# Strain and the form factor: two effects that can cancel

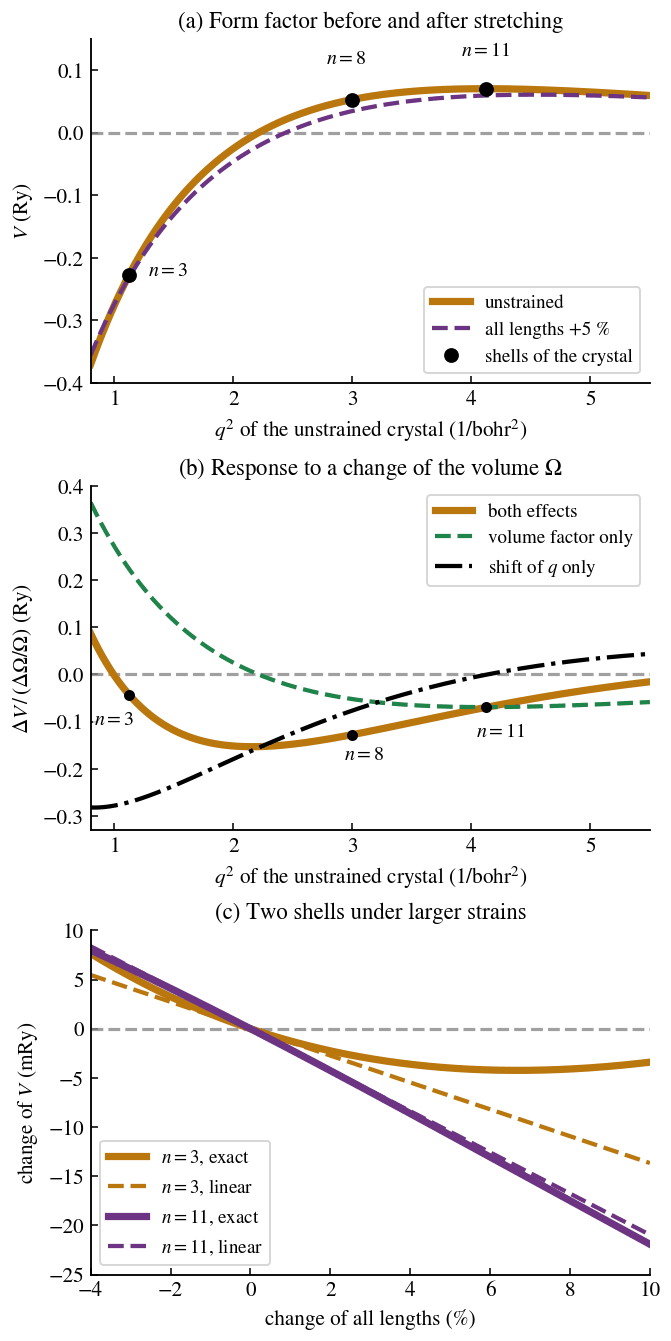

Stretch a crystal uniformly by 5 % and its pseudopotential should weaken, since the same atoms fill a larger volume. Panel (a) tests this for a model diamond-lattice crystal with an empirical local pseudopotential. $V$ is the atomic form factor at wave number $q$, and the dots mark shells of reciprocal lattice vectors, labelled by $n = (qa/2\pi)^2$ with $a$ the lattice constant. At $n=8$ the dashed curve lies clearly below the dot. At $n=3$, where $|V|$ is the largest of the three, it almost passes through the dot, and what little change there is makes $V$ *more* negative.

## Dilution against sliding

Stretching does two things. It divides $V$ by the growing volume $\Omega$, and it shortens every reciprocal lattice vector, so that each shell samples the atomic potential at a smaller $q$. The model keeps the atomic potential itself rigid. To first order,

$$\frac{dV}{d\ln\Omega} = -V-\frac{2}{3}\,q^2\,\frac{dV}{d(q^2)} .$$

Panel (b) separates the two terms, and panel (a) explains their zeros. Where $V$ crosses zero, there is nothing to dilute and only the shift acts. Where $V$ has its maximum, almost exactly at $n=11$, sliding costs nothing and only dilution acts.

At $n=3$ both terms are large. Read the green curve at about $+0.22$ Ry and the black one at about $-0.27$ Ry: their sum, $-0.05$ Ry, is close to the dot at $-0.04$ Ry. (The curves come from a small but finite stretch, so they need not add exactly.) The strongest form factor of the three has the weakest response because two strong responses nearly cancel.

## A small slope is not a small curvature

It is tempting to conclude that $n=3$ is the shell for which a linear law is safest. Panel (c) shows the opposite. At 10 % stretch the linear law for $n=11$ is off by about 1 mRy in 22. For $n=3$ it predicts a change four times too large, and the exact curve has already turned back.

The turning point can be predicted from panel (b). As the crystal stretches, the $n=3$ shell slides left from $q^2 = 1.12$ bohr$^{-2}$ towards the place where the orange curve crosses zero, near 0.99. There the cancellation is complete and $V$ stops changing. Since $q^2$ falls as the inverse square of the length, this requires a stretch by the factor

$$\sqrt{1.12/0.99}\approx 1.06,$$

or about 6 %, close to the minimum seen in panel (c) between 6 and 7 %.

The cancellation holds only near one value of $q$, and strain itself changes $q$. When a first-order coefficient is small because large terms cancel, check the second order before trusting the linear law.

Cost: a run of the calculation behind this took 0.099 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
